Panel (b) splits the height-dependent part of the energy needed to remove one electron from a periodically repeated BN monolayer. The hole is spread over $n\times n$ primitive cells and neutralized by a uniform background, with the cell-averaged potential set to zero. For $n=4$, read the green curve and the solid magenta line to about 0.1 eV. The plot shows magnitudes; the signs come from the physics. The moment term, due to electrons extending beyond the plane of the nuclei, lowers the removal energy. The background term, the electrostatic cost of the charged sheet, raises it.

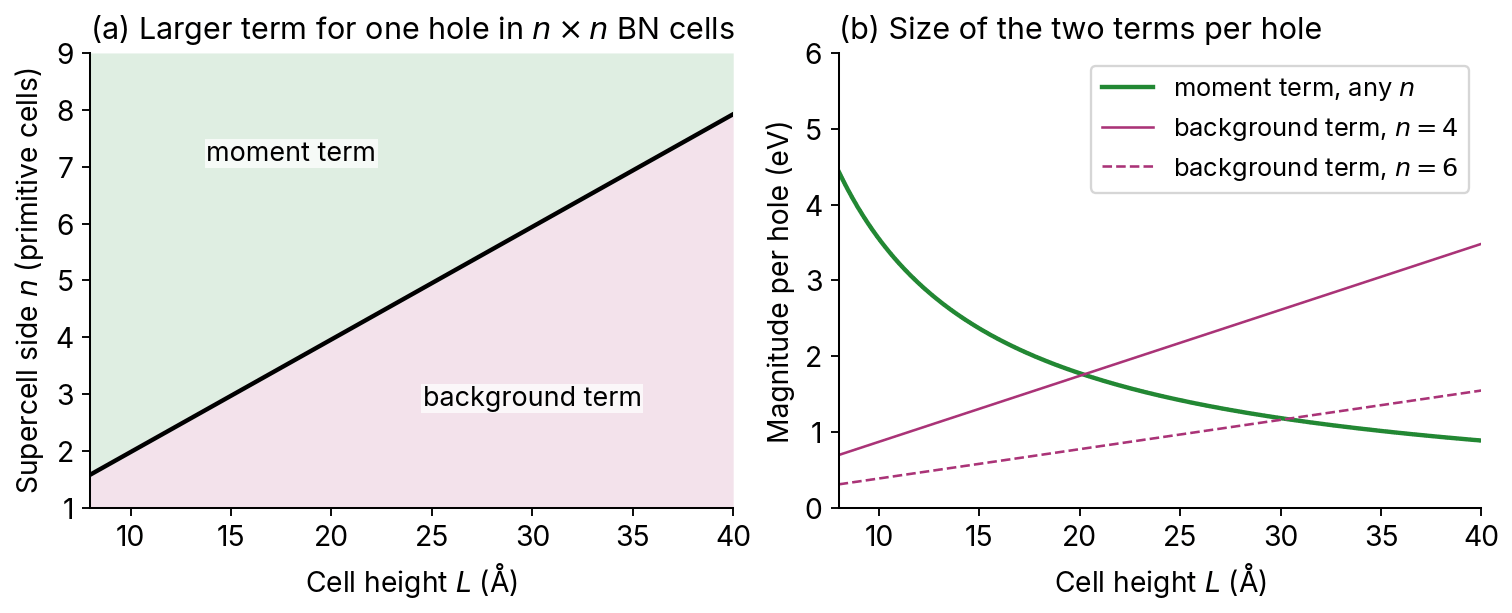

| $L$ (Å) | Moment (eV) | Background (eV) | Net shift (eV) |
|---:|---:|---:|---:|
| 10 | −3.6 | +0.9 | −2.7 |
| 15 | −2.4 | +1.3 | −1.1 |
| 30 | −1.2 | +2.6 | +1.4 |
| 40 | −0.9 | +3.5 | +2.6 |

The last column isn't plotted. It is the offset from the removal energy given by the band top measured from vacuum. It changes sign between the second and third rows, and the crossing of the two curves tells you where.

The column also rises throughout. A shrinking negative term and a growing positive one both push the net shift upward, so the cancellation has no plateau around it. From 15 to 30 Å the shift changes by 2.5 eV, on average 0.17 eV per Å.

The crossing gives the local slope without a table. One term varies as $1/L$ and the other as $L$, so where their magnitudes equal $E_\times$, at height $L_\times$, each contributes $E_\times/L_\times$:

$$\frac{d(\text{net shift})}{dL}=\frac{2E_\times}{L_\times}.$$

Apply this to the dashed line: for $n=6$ the slope at cancellation is a little under half that for $n=4$.

The moment comes from an LDA density in a modest basis. The background estimate treats the sheet as thin, rigid and unscreened, which overstates that term; a weaker one would move the cancellation to a taller cell.